# Two-electron Wigner molecule in a parabolic dot

## Model, units and claim

I take two electrons of effective mass $m^*$ in a plane, with a circular parabolic trap of frequency $\omega$ and a uniform dielectric of relative permittivity $\epsilon_r$:

$$H=\sum_{i=1}^{2}\left(\frac{\mathbf p_i^2}{2m^*}+\frac{m^*\omega^2\mathbf r_i^2}{2}\right)+\frac{e^2}{4\pi\epsilon_r\epsilon_0|\mathbf r_1-\mathbf r_2|}.$$

There is no magnetic field and no spin-orbit term. Both electrons occupy one nondegenerate valley and one subband, so the wave function consists of a planar part and a spin part.

Lengths are in $l_0=\sqrt{\hbar/(m^*\omega)}$, energies in $\hbar\omega$, and imaginary time in $1/\omega$ from here on, unless a unit is written. The coupling is

$$\lambda=\frac{e^2}{4\pi\epsilon_r\epsilon_0\,l_0\,\hbar\omega},\qquad
H=\sum_i\left(-\tfrac12\nabla_i^2+\tfrac12 r_i^2\right)+\frac{\lambda}{|\mathbf r_1-\mathbf r_2|}.$$

Let $d=(2\lambda)^{1/3}$. For $\lambda\to\infty$ at fixed quantum numbers I want to show

$$E=\tfrac34d^2+(N+1)+\sqrt3\left(n+\tfrac12\right)+\frac{m^2+c_n}{d^2}+O(d^{-4}).$$

Here $N=0,1,2,\dots$ counts centre-of-mass quanta, $n=0,1,2,\dots$ counts breathing quanta, and the integer $m$ is the relative angular momentum in units of $\hbar$. The constant $c_n$ does not depend on $m$, and $c_0=-1/18$. Even $m$ is a spin singlet and odd $m$ a spin triplet. For $N=n=0$ the terms that do not vanish as $\lambda\to\infty$ are

$$E=\hbar\omega\left[\tfrac34(2\lambda)^{2/3}+1+\tfrac{\sqrt3}{2}+O(\lambda^{-2/3})\right],$$

and the rotational energies, measured from $m=0$, are $\hbar\omega\,m^2/(2\lambda)^{2/3}$ at leading order.

## Route A: the radial Schrödinger equation

**Separation.** I set $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. Since $\tfrac12(r_1^2+r_2^2)=R^2+\tfrac14r^2$, the Hamiltonian splits:

$$H=\left(-\tfrac14\nabla_R^2+R^2\right)+\left(-\nabla_r^2+\tfrac14r^2+\frac{\lambda}{r}\right).$$

The first bracket is a planar oscillator of mass 2 and frequency 1. Its energies are $N+1$.

**Radial equation.** In the second bracket I write $\psi=r^{-1/2}u(r)e^{im\varphi}$. The factor $r^{-1/2}$ removes the first derivative and leaves

$$-u''+\left[\frac{m^2-\frac14}{r^2}+\frac{r^2}{4}+\frac{\lambda}{r}\right]u=\varepsilon u.$$

**Minimum.** For $V(r)=r^2/4+\lambda/r$, the condition $V'(r)=r/2-\lambda/r^2=0$ gives $r^3=2\lambda$, so the minimum is at $r=d$. There

$$V(d)=\frac{d^2}{4}+\frac{d^3}{2d}=\frac34d^2.$$

**Expansion.** With $r=d+x$ and $\lambda=d^3/2$,

$$V=\frac34d^2+\frac34x^2-\frac{x^3}{2d}+\frac{x^4}{2d^2}+O(d^{-3}).$$

The centrifugal term is $(m^2-\frac14)/d^2+O(d^{-3})$. At order $d^0$ the radial Hamiltonian is therefore

$$h_0=-\frac{d^2}{dx^2}+\frac34x^2,$$

where the $d$ in the derivative denotes differentiation. This is an oscillator of mass $1/2$ and spring constant $3/2$. Its squared frequency is 3, so its levels are $\sqrt3(n+\frac12)$. This is the breathing mode.

**Next order.** I use $x=s(a+a^\dagger)$ with $s^2=1/\sqrt3$. For $n=0$ the quartic term contributes in first order

$$\frac{\langle0|x^4|0\rangle}{2d^2}=\frac{3s^4}{2d^2}=\frac{1}{2d^2}.$$

The cubic term has no diagonal element. In second order I need

$$x^3|0\rangle=s^3\left(3|1\rangle+\sqrt6\,|3\rangle\right),$$

which gives

$$-\frac{s^6}{4d^2}\left(\frac{9}{\sqrt3}+\frac{6}{3\sqrt3}\right)=-\frac{11}{36d^2}.$$

Adding the centrifugal term,

$$m^2-\frac14+\frac12-\frac{11}{36}=m^2-\frac1{18}.$$

Thus $c_0=-1/18$. For any fixed $n$, the cubic and quartic terms are independent of $m$, so the $m$-dependence at order $d^{-2}$ is $m^2/d^2$.

**Why the next power is $d^{-4}$.** The coefficient of $d^{-k}$ in the expanded radial Hamiltonian has parity $(-1)^k$ in $x$. Changing $d$ to $-d$ in these corrections is therefore the same as changing $x$ to $-x$, which leaves the perturbative spectrum unchanged. Odd powers of $1/d$ cancel.

**Spin.** Exchange leaves $\mathbf R$ and $r$ unchanged and sends $\varphi$ to $\varphi+\pi$. The planar function acquires $(-1)^m$. Total antisymmetry then pairs even $m$ with the antisymmetric spin singlet and odd $m$ with the symmetric spin triplet. This completes the first derivation.

## Route B: the fermionic path integral

This route starts again from the two-particle potential and reads the levels from the partition function. It uses no radial wave equation.

**Permutation sectors.** Let $X=(\mathbf r_1,\mathbf r_2)$, let $\Pi X=(\mathbf r_2,\mathbf r_1)$, and let $\rho$ be the density matrix of labelled, spinless particles at inverse temperature $\beta$. I define

$$Z_1=\int dX\,\rho(X,X;\beta),\qquad Z_\Pi=\int dX\,\rho(X,\Pi X;\beta).$$

The partition functions for symmetric and antisymmetric planar functions are $Z_\pm=\frac12(Z_1\pm Z_\Pi)$. I evaluate both sectors around the minimum-potential configurations as $d\to\infty$.

**Classical configuration.** Force balance reads

$$\mathbf r_1=\frac{\lambda(\mathbf r_1-\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|^3},\qquad
\mathbf r_2=-\frac{\lambda(\mathbf r_1-\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|^3}.$$

Their sum gives $\mathbf r_2=-\mathbf r_1$. The separation then satisfies $d/2=\lambda/d^2$, hence $d^3=2\lambda$. The potential energy is $d^2/4+\lambda/d=3d^2/4$. The potential diverges at coincidence and at infinity, and this configuration is its sole stationary one up to rotation, so it is the global minimum.

**Normal modes.** I put the electrons at $(\pm d/2,0)$. The second derivatives of $\lambda/r$ are $2\lambda/d^3=1$ along the pair axis and $-\lambda/d^3=-1/2$ across it. With the trap included, the Hessian blocks are

$$K_\parallel=\begin{pmatrix}2&-1\\-1&2\end{pmatrix},\qquad
K_\perp=\begin{pmatrix}\frac12&\frac12\\\frac12&\frac12\end{pmatrix}.$$

Their eigenvalues are $1,3$ and $1,0$. The masses are 1, so the frequencies are:

- 1, twice, for the centre-of-mass motion;
- $\sqrt3$, for the breathing motion;
- 0, for rotation of the pair.

**One vibrational mode on $P$ beads.** Let $q$ be a normal coordinate of frequency $\Omega$ and let $\tau=\beta/P$. The primitive discretised action is

$$S=\sum_{j=1}^{P}\left[\frac{(q_{j+1}-q_j)^2}{2\tau}+\frac{\tau\Omega^2q_j^2}{2}\right],\qquad q_{P+1}=q_1.$$

The Gaussian integral, with the factor $(2\pi\tau)^{-P/2}$ of the free propagators, equals $(\det A)^{-1/2}$. The matrix $A$ is circulant with eigenvalues

$$2+\tau^2\Omega^2-2\cos\frac{2\pi k}{P},\qquad k=0,\dots,P-1.$$

I define $\eta>0$ by $2\sinh(\eta/2)=\tau\Omega$, so that $2+\tau^2\Omega^2=2\cosh\eta$. With $z=e^\eta$, each eigenvalue factorises as $z^{-1}(z-e^{2\pi ik/P})(z-e^{-2\pi ik/P})$. The product over $k$ is

$$\det A=z^{-P}(z^P-1)^2=4\sinh^2\frac{P\eta}{2}.$$

As $P\to\infty$, $P\eta\to\beta\Omega$, and the mode contributes

$$\frac{1}{2\sinh(\beta\Omega/2)}=\sum_{n=0}^{\infty}e^{-\beta\Omega(n+1/2)}.$$

The centre of mass and the separation are unchanged by exchange. Their paths close periodically in both sectors, and these factors are common to $Z_1$ and $Z_\Pi$.

**The rotational mode.** A rotation at rate $\dot\varphi$ moves each electron at speed $d\dot\varphi/2$. The kinetic energy is $\frac14d^2\dot\varphi^2$, so the moment of inertia is $I=d^2/2$. The short-time propagators are Gaussians in the angle. Their variances add, and the propagator on the unwrapped angle is

$$K(\delta)=\sqrt{\frac{I}{2\pi\beta}}\,\exp\left(-\frac{I\delta^2}{2\beta}\right).$$

An unexchanged path closes at $\delta=2\pi w$, with integer winding $w$. An exchanged path closes at $\delta=\pi+2\pi w$. For either offset, $\delta_0=0$ or $\pi$, Poisson summation gives

$$2\pi\sum_{w=-\infty}^{\infty}K(\delta_0+2\pi w)=\sum_{m=-\infty}^{\infty}e^{im\delta_0}e^{-\beta m^2/d^2},$$

because $1/(2I)=1/d^2$. The exchanged sector thus carries $(-1)^m$.

**Assembly.** The leading partition functions are

$$Z_\pm=\frac{e^{-3\beta d^2/4}}{[2\sinh(\beta/2)]^2\,2\sinh(\sqrt3\beta/2)}
\sum_{m=-\infty}^{\infty}\frac{1\pm(-1)^m}{2}\,e^{-\beta m^2/d^2}.$$

Expanding the vibrational factors gives the energies

$$\frac34d^2+(N+1)+\sqrt3\left(n+\frac12\right)+\frac{m^2}{d^2},$$

with even $m$ in $Z_+$ and odd $m$ in $Z_-$.

For spin, the trace of the identity is 4 and the trace of spin exchange is 2. The fermionic partition function is

$$Z=\tfrac12(4Z_1-2Z_\Pi)=Z_++3Z_-.$$

The weight 1 identifies the singlets, and the weight 3 identifies the triplets.

**Order of the correction.** I write $x=r-d$ and use the arc variable $s=d\varphi$. The corrections of order $1/d$ are the potential term $-x^3/(2d)$, the kinetic term $x\dot s^2/(2d)$ and the measure factor linear in $x/d$. All are odd in $x$, so their Gaussian average vanishes. Energy corrections begin at $d^{-2}$. The momentum conjugate to $s$ is $m/d$, and reflection makes the energy even in it. The $m$-dependence of these corrections therefore begins at $m^2/d^4$. They can add a common constant $c_n/d^2$, but they leave the leading rotational spacing $m^2/d^2$ unchanged. This completes the second derivation.

## Numbers for a Si/SiGe dot model

I set $\hbar\omega$ = 1 meV and assume $m^*$ = 0.19 electron masses. For the uniform dielectric I use the compiled static value for bulk Si, $\epsilon_r$ = 11.7 (Ioffe Institute, 300 K). The results below belong to this model.

| Quantity | Value |
|---|---:|
| $l_0$ | 20.0 nm |
| $\lambda$ | 6.15 |
| Separation $d\,l_0$ | 46.2 nm |
| $E$ through order $d^0$ | 5.860 meV |
| $E$ through order $d^{-2}$, $m=0$ | 5.850 meV |
| Breathing quantum $\sqrt3\hbar\omega$ | 1.73 meV |
| Leading triplet-singlet spacing $\hbar\omega/d^2$ | 0.188 meV |

As a comparison at this finite $\lambda$, I diagonalise the relative Hamiltonian in thirty planar oscillator states for each of $m=0$ and $m=1$, then add the centre-of-mass energy $\hbar\omega$. The lowest values are 5.848 meV for the singlet and 6.051 meV for the triplet. Their difference is 0.203 meV. By the Ritz principle, each of the two energies is an upper bound for its sector.

The plot below shows the lowest singlet ($m=0$) and triplet ($m=1$) energies against $\lambda$, with the classical energy $\tfrac34d^2$ subtracted and $N=n=0$, from the same diagonalisation and from the expansion through order $d^{-2}$. As $\lambda$ grows, both levels approach the common vibrational zero-point energy $1+\sqrt3/2$ and the expansion merges with the diagonalisation. At weak coupling the expansion fails most visibly for the triplet, whose energy it places far too high.

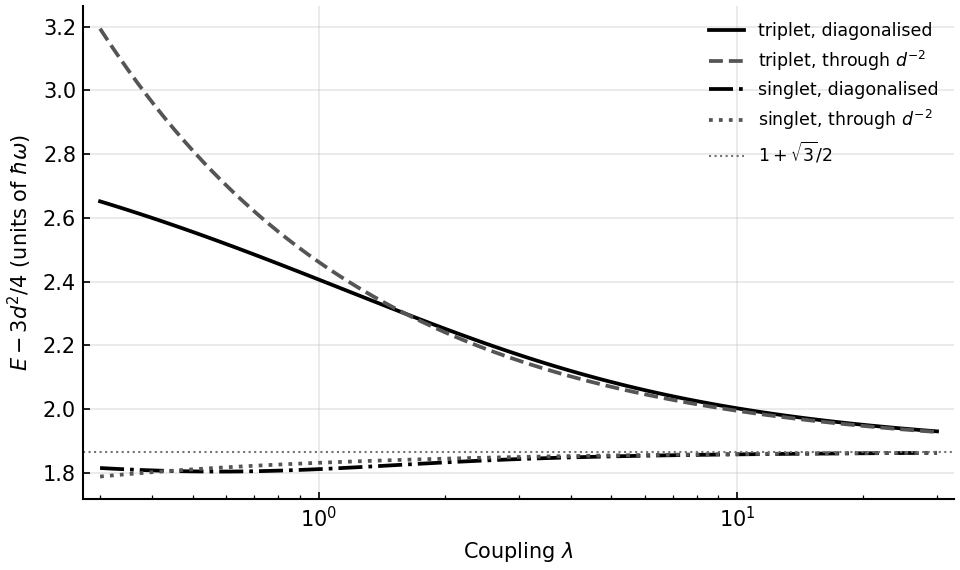

The permutation sums also give the average sign of a path-integral simulation of the triplet sector. If paths are sampled with the positive weights of $Z_1+Z_\Pi$ and exchanged paths receive the sign $-1$, then

$$\langle\mathrm{sign}\rangle=\frac{Z_-}{Z_+}
=\frac{\sum_{m\ \mathrm{odd}}e^{-\beta m^2/d^2}}{\sum_{m\ \mathrm{even}}e^{-\beta m^2/d^2}}.$$

At 1 K the leading-order rotor gives 0.226. As $\beta\to\infty$, the ratio approaches $2e^{-\beta/d^2}$: the rotational spacing sets the exponential loss of sign.

## What each route assumes

Both routes assume the planar model stated at the start, a bare Coulomb repulsion, a circular parabolic trap, and $\lambda\to\infty$ at fixed quantum numbers.

**Route A** also uses the exact separation of centre-of-mass and relative motion. It assumes that the radial state is localised around $r=d$, so that perturbation theory in $1/d$ applies and the boundary at $r=0$ does not enter any power of that expansion. It determines the constant $c_0=-1/18$.

**Route B** assumes that the path integral is dominated by Gaussian fluctuations around the ring of classical minima. The angle is treated without a small-displacement expansion, with all windings retained, while the ring radius in its kinetic energy is set to $d$. The limit $P\to\infty$ is taken before the energies are read off. This route determines the terms through $d^0$ and the rotational spacing at $d^{-2}$, but leaves the common constant $c_n$ undetermined.